# A classical dipole and an atom with spin

A classical dipole driven by linearly polarized light, and viewed at right angles to both beam and polarization, sends out fully polarized light: $P=(I_\parallel-I_\perp)/(I_\parallel+I_\perp)=1$. An s–p atom with electron spin but no nuclear spin, excited weakly from an unpolarized ground state, gives $P=0$ on an isolated D1 line and 60% on D2. How far must the laser be tuned before the atom resembles the dipole?

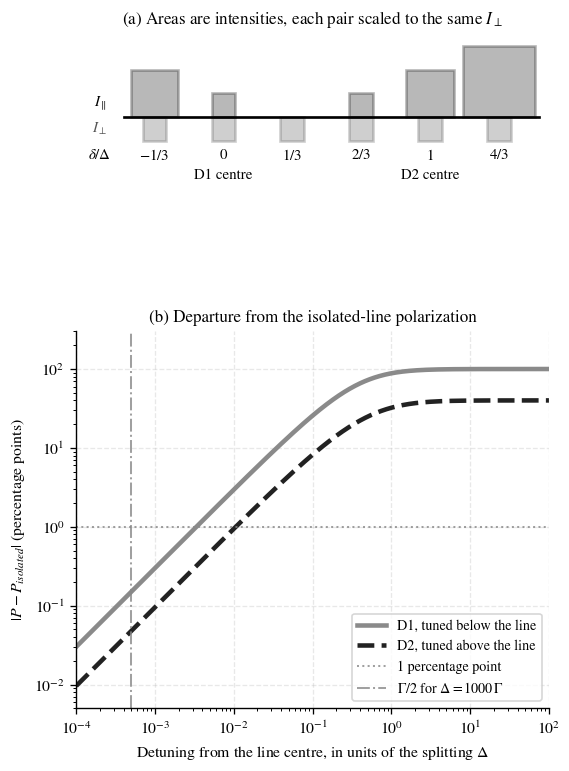

In (a), the parallel share grows on moving outward from either line centre, so the departures in (b) are gains. Add each curve's plateau to its line's isolated value: both sums give the dipole's polarization. Far outside the doublet, the two lines' amplitudes for scattering into the perpendicular polarization, which need the spin, cancel by interference.

The scale for this change is the splitting $\Delta$. At a detuning of $\Delta$, most of the gain is already there. For $\Delta=1000\,\Gamma$, with $\Gamma$ the upper levels' decay rate, half a linewidth is negligible: both curves cross the dash-dotted line well below one percentage point. The solid curve reaches one point near $0.003\,\Delta$, or $3\,\Gamma$; D2 tolerates about three times as much. A few linewidths thus already matter for a one-point measurement on D1.